# Radical profile in a deep hole under second-order wall recombination

**Result.** Radicals enter a deep hole with density $c_0$ and are lost in pairs. The volume-equivalent loss is $k_2c^2$, counted in atoms. The steady profile is

$$c(x)=\frac{c_0}{(1+x/l)^2},\qquad l=\sqrt{\frac{6D}{k_2c_0}} .$$

The depth at which $c$ has fallen to a fixed fraction of $c_0$ scales as $c_0^{-1/2}$. The density at a fixed depth nevertheless rises with $c_0$, towards a finite ceiling.

## 1. Premises and conventions

Geometry: a straight cylindrical hole of diameter $d$, with $x$ measured inward from the mouth. $c(x)$ is the number of gas-phase H atoms per volume, and $n(x)$ the number of adsorbed H atoms per wall area. Primes denote $d/dx$.

1. The state is steady and isothermal at temperature $T$. The density just inside the mouth is held at $c_0>0$.
2. Gas particles collide with the wall and not with each other inside the hole. Atoms leave the wall diffusely. Densities are uniform over the cross-section and around the circumference, and vary slowly over a length $d$.
3. A wall collision leads to adsorption with probability $s$. Coverage is low, so $s$ does not depend on $n$.
4. An adsorbed atom desorbs with rate constant $k_d$ and diffuses along the wall with coefficient $D_s$.
5. Two adsorbed atoms form H₂, with $k_rn^2$ pair events per area and time. Each event removes two atoms. The densities are averages over time or over many equal holes, and the mean pair density is taken as proportional to $n^2$.
6. H₂ leaves without dissociating again and without affecting the atoms. There is no other loss.
7. Adsorption and desorption nearly balance locally. Section 2 gives the two ratios that must be small for this.

Under premise 2, kinetic theory gives the mean speed, the wall collision flux and the Knudsen diffusion coefficient of a long cylinder:

$$\bar v=\sqrt{\frac{8k_BT}{\pi m}},\qquad \Phi=\frac{c\bar v}{4},\qquad D_K=\frac{d\,\bar v}{3}.$$

Here $m$ is the mass of the H atom.

## 2. From wall events to a volume rate

Take a slice of the hole of thickness $dx$. Its volume is $(\pi d^2/4)\,dx$ and its wall area is $\pi d\,dx$. The wall area per volume is therefore

$$\frac{\pi d\,dx}{(\pi d^2/4)\,dx}=\frac4d .$$

**Gas balance.** Diffusive gain equals net transfer to the wall:

$$D_Kc''=\frac4d\left(\frac{s\bar v}{4}c-k_dn\right).$$

**Wall balance.** Per wall area, surface diffusion and adsorption supply atoms, while desorption and recombination remove them:

$$D_sn''+\frac{s\bar v}{4}c-k_dn-2k_rn^2=0 .$$

**Sum.** Multiply the wall balance by $4/d$ and use it to eliminate the exchange terms from the gas balance. These terms cancel, because an atom that adsorbs is still in the hole:

$$D_Kc''+\frac4dD_sn''=\frac4d\,2k_rn^2 .$$

**Local balance.** By premise 7, the terms $s\bar vc/4$ and $k_dn$ dominate the wall balance. Hence

$$n=Kc,\qquad K=\frac{s\bar v}{4k_d}.$$

$K$ is a length. Inserting $n=Kc$ in the sum gives

$$\boxed{D\,c''=k_2c^2},\qquad D=D_K+\frac{4KD_s}{d},\qquad k_2=\frac{8k_rK^2}{d}.$$

The gas balance must not be used alone with $n=Kc$. Its right side is then a small difference of two large terms, which the approximation sets to zero. The sum avoids this, since the large terms have already cancelled.

**Conditions for the local balance.** Relative to $k_dn$, the recombination term is

$$r=\frac{2k_rn^2}{k_dn}=\frac{2k_rKc}{k_d},$$

which is largest where $c$ is largest. The surface-diffusion term is $D_sn''/(k_dn)=D_sc''/(k_dc)$. Both must be much smaller than 1. The second is evaluated in Section 4, once the profile is known.

**Counting convention.** $k_2c^2$ counts atoms. If instead $k'c^2$ counts pair events per volume and time, then $k_2=2k'$ and the length becomes $l=\sqrt{3D/(k'c_0)}$.

## 3. Solving the balance in a deep hole

Model the deep hole as the half-line $x\ge0$. The conditions are $c(0)=c_0$ and that $c$ stays non-negative and bounded.

**Step 1: behaviour at large depth.** Since $c''=k_2c^2/D\ge0$, the slope $c'$ never decreases.

- If $c'$ were positive at some $x_1$, it would stay at least that large beyond $x_1$, and $c$ would be unbounded. Hence $c'\le0$ throughout.
- So $c$ decreases to a limit $c_\infty\ge0$. The slope rises to a limit that cannot be negative, because $c$ would then become negative. Hence $c'\to0$.
- If $c_\infty$ were positive, then $c''\ge k_2c_\infty^2/D>0$ everywhere, and $c'$ would grow without bound. Hence $c_\infty=0$.

Both $c$ and $c'$ vanish as $x\to\infty$. This is derived from boundedness, not added as a further condition.

**Step 2: positivity.** Suppose $c(x_1)=0$ at some finite $x_1>0$. This is a minimum of a non-negative function, so $c'(x_1)=0$ too. The solution with these two values is unique and is $c\equiv0$, which contradicts $c_0>0$. Hence $c>0$ at every finite depth, and division by powers of $c$ is allowed.

**Step 3: first integral.** Multiply the balance by $c'$:

$$D\,c'c''=k_2c^2c'\quad\Longrightarrow\quad \frac{d}{dx}\left(\frac D2c'^2-\frac{k_2}{3}c^3\right)=0 .$$

The bracket is constant. By Step 1 it tends to zero at large depth, so it is zero everywhere:

$$c'^2=\frac{2k_2}{3D}\,c^3 .$$

**Step 4: sign.** Step 1 gave $c'\le0$, so the negative root applies:

$$c'=-\sqrt{\frac{2k_2}{3D}}\;c^{3/2}.$$

**Step 5: second integration.** Use $c^{-1/2}$ as the variable:

$$\frac{d}{dx}c^{-1/2}=-\frac12c^{-3/2}c'=\frac12\sqrt{\frac{2k_2}{3D}}=\sqrt{\frac{k_2}{6D}} .$$

The right side is constant, so $c^{-1/2}$ is linear in depth:

$$c^{-1/2}=c_0^{-1/2}+x\sqrt{\frac{k_2}{6D}} .$$

**Step 6: final form.** Factor out $c_0^{-1/2}$:

$$c^{-1/2}=c_0^{-1/2}\left(1+x\sqrt{\frac{k_2c_0}{6D}}\right)=c_0^{-1/2}\left(1+\frac xl\right).$$

Raising both sides to the power $-2$ gives the stated profile.

**Check by substitution.** Two derivatives of the profile give

$$D\,c''=\frac{6Dc_0}{l^2}\left(1+\frac xl\right)^{-4},\qquad k_2c^2=k_2c_0^2\left(1+\frac xl\right)^{-4}.$$

They agree because $6D/l^2=k_2c_0$.

## 4. Consequences

**Relative penetration.** Set $c=fc_0$ with $0<f<1$. Then

$$x_f=l\left(f^{-1/2}-1\right)\propto c_0^{-1/2}.$$

Four times the supply halves the depth at which a given fraction remains. At $x=l$ that fraction is $1/4$.

**Absolute penetration.** Step 5 gives the density at fixed $x>0$ as

$$c(x)=\left(c_0^{-1/2}+x\sqrt{\frac{k_2}{6D}}\right)^{-2}\;\xrightarrow[c_0\to\infty]{}\;\frac{6D}{k_2x^2}.$$

It rises with $c_0$, because the bracket falls, but it stays below the ceiling on the right. If a surface reaction needs a threshold density $c_*<c_0$, that density is reached down to

$$x_*=\sqrt{\frac{6D}{k_2}}\left(c_*^{-1/2}-c_0^{-1/2}\right).$$

This depth grows with supply and is bounded by $\sqrt{6D/(k_2c_*)}$. A larger supply makes the profile steeper in relative terms, yet leaves no depth with fewer radicals.

**Intake.** The flux into the mouth is

$$J_0=-D\,c'(0)=\frac{2Dc_0}{l}=\sqrt{\frac{2Dk_2c_0^3}{3}} .$$

It equals the total loss per cross-section:

$$\int_0^\infty k_2c^2\,dx=\frac{k_2c_0^2l}{3}=\frac{2Dc_0}{l}.$$

Intake grows as $c_0^{3/2}$, faster than the supply. The share of recombination that occurs beyond depth $x$ is $(1+x/l)^{-3}$.

**Curvature and the local balance.** From the profile, $c''/c=6/(l+x)^2\le6/l^2$. The second ratio of Section 2 is thus at most $6D_s/(k_dl^2)$.

**Contrast with first-order loss.** For a loss $k_1c$, the bounded solution of $Dc''=k_1c$ is $c_0e^{-x/\lambda}$ with $\lambda=\sqrt{D/k_1}$. Its relative penetration does not depend on $c_0$. Matching the loss rate at the mouth requires $k_1=k_2c_0$, and then $\lambda=l/\sqrt6$. Under pair loss the rate constant per atom, $k_2c$, falls with depth, and the exponential tail is replaced by an algebraic one.

**Diameter.** Let $\gamma_0$ be the probability of loss per wall collision at the mouth:

$$\gamma_0=\frac{2k_r(Kc_0)^2}{c_0\bar v/4}=\frac{8k_rK^2c_0}{\bar v}.$$

Then $k_2c_0=\gamma_0\bar v/d$. If the surface part of $D$ is dropped, $D=d\bar v/3$ and

$$l=d\sqrt{\frac{2}{\gamma_0}} .$$

The penetration length is then proportional to the diameter, and $l\gg d$ requires $\gamma_0\ll1$.

## 5. Closed bottom

A real depth $L$ replaces the bounded half-line by a condition at the bottom. Let the bottom be inert, so $c'(L)=0$, and write $c_L=c(L)$ and $B=c_0/c_L$.

The first integral of Step 3 still holds, but its constant is now fixed at the bottom:

$$c'^2=\frac{2k_2}{3D}\left(c^3-c_L^3\right).$$

At equal $c$ the slope is smaller than in the endless hole. The density therefore falls more slowly, and a given fraction reaches deeper.

Since $c''>0$ and $c'(L)=0$, the slope is negative above the bottom. Separate variables, with $3D/(2k_2)=l^2c_0/4$ and $u=c/c_L$:

$$L=\frac{l\sqrt{c_0}}{2}\int_{c_L}^{c_0}\frac{dc}{\sqrt{c^3-c_L^3}}=\frac{l\sqrt B}{2}\int_1^B\frac{du}{\sqrt{u^3-1}} .$$

The substitution $u=1+w^2$ removes the endpoint singularity. It gives $du=2w\,dw$ and $u^3-1=w^2(w^4+3w^2+3)$, so

$$\frac Ll=\sqrt B\int_0^{\sqrt{B-1}}\frac{dw}{\sqrt{w^4+3w^2+3}} .$$

For $L/l\to\infty$ the ratio $B$ also diverges, and the $u$-integral tends to

$$I_\infty=\int_1^\infty\frac{du}{\sqrt{u^3-1}}=\frac{\sqrt\pi\,\Gamma(1/6)}{3\,\Gamma(2/3)} .$$

This follows with $t=u^{-3}$, which turns it into a beta integral. Hence

$$c_L\to\frac{I_\infty^2}{4}\,\frac{c_0l^2}{L^2}=\frac{I_\infty^2}{4}\,\frac{6D}{k_2L^2}.$$

The factor $I_\infty^2/4$ is 1.47. The inverse-square law survives at the bottom, with a larger coefficient than in the endless hole. The bottom density has a ceiling independent of supply here too.

The mouth flux becomes $J_0\sqrt{1-B^{-3}}$, from the first integral at $c=c_0$.

## 6. Illustration: H atoms in a 100 nm oxide hole

**Inputs.** The hole has diameter 100 nm and temperature 300 K. The H density inside the mouth is 10¹⁴ cm⁻³, and the atomic mass is 1.008 amu. The weakly binding oxide wall is a model with these assumed parameters:

- adsorption probability $s$ = 0.5
- desorption constant $k_d$ = 10⁸ s⁻¹
- pair constant $k_r$ = 2 × 10⁻⁵ cm²/s
- surface diffusion coefficient $D_s$ = 10⁻⁵ cm²/s
- adsorption site density 10¹⁵ cm⁻²

All results below are therefore the model's.

**Coefficients.**

- $\bar v$ = 2510 m/s and $D_K$ = 0.837 cm²/s
- $K$ = 3140 nm
- $D$ = 0.838 cm²/s, to which surface diffusion adds 0.150 % of $D_K$
- $k_2$ = 1.58 × 10⁻⁶ cm³/s

**Penetration length.**

$$l=\sqrt{\frac{6D}{k_2c_0}}$$

gives $l$ = 1790 nm, or 17.9 hole diameters.

**Checks of the premises at the mouth.**

- The coverage is 3.14 × 10⁻⁵, which is low as premise 3 requires.
- The recombination ratio is $r$ = 0.0126. Keeping this term in the wall balance, with surface diffusion still omitted, gives $n=yKc_0$ with $y+ry^2=1$. This lowers $n$ by 1.22 %.
- The surface-diffusion ratio is at most 1.88 × 10⁻⁵.
- The loss probability per collision is $\gamma_0$ = 0.00628.
- An endless hole holds on average 176 adsorbed atoms, from $\pi d\int_0^\infty Kc\,dx=\pi dKc_0l$. The densities are thus averages in the sense of premise 5.

**Effect of supply.** The table uses the endless-hole profile. The last column is the density at a depth of 5000 nm.

| $c_0$ (cm⁻³) | $l$ (nm) | depth for $c=c_0/10$ (nm) | $c$ at fixed depth (cm⁻³) |
|---|---|---|---|
| 2.50 × 10¹³ | 3570 | 7730 | 4.34 × 10¹² |
| 10¹⁴ | 1790 | 3860 | 6.93 × 10¹² |
| 4.00 × 10¹⁴ | 893 | 1930 | 9.19 × 10¹² |

From the first row to the last, the supply rises sixteenfold and the relative depth falls to a quarter. The density at fixed depth rises by a factor of 2.12. Its ceiling is 1.28 × 10¹³ cm⁻³.

The plot below shows the endless-hole density against depth for the three supplies of the table, with the diameter fixed at 100 nm, the temperature at 300 K and the wall parameters unchanged. A larger supply gives a higher density at every depth, but the curves draw together deeper in the hole. There they approach the common ceiling $6D/(k_2x^2)$ from below.

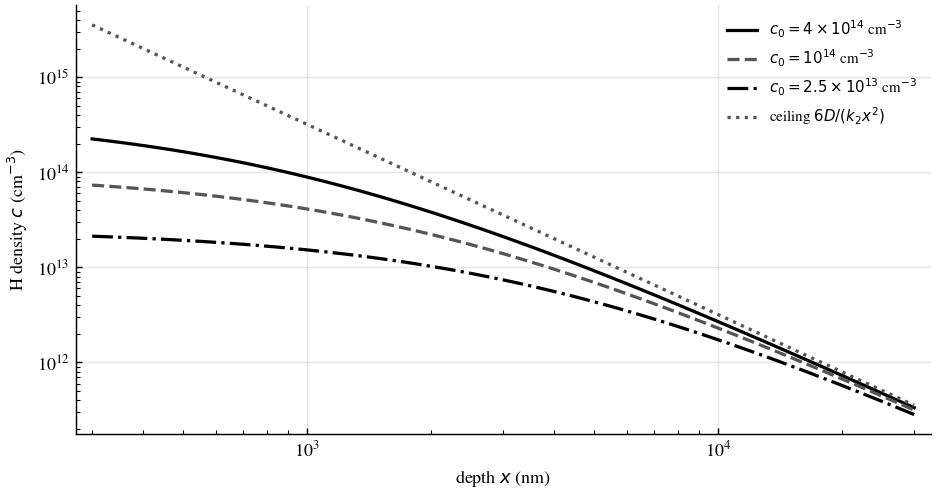

For the middle row, first-order loss matched at the mouth would leave 1.05 × 10¹¹ cm⁻³ at the same depth, less than pair loss leaves.

**Depth of a closed hole.** Require the bottom to receive one tenth of the mouth density, so $B$ = 10. The formula of Section 5 gives $L$ = 5070 nm at the middle supply. The endless-hole profile reaches the same fraction at 3860 nm. The inert bottom thus extends the reach by a factor of 1.31, while it lowers the intake by 0.0500 %.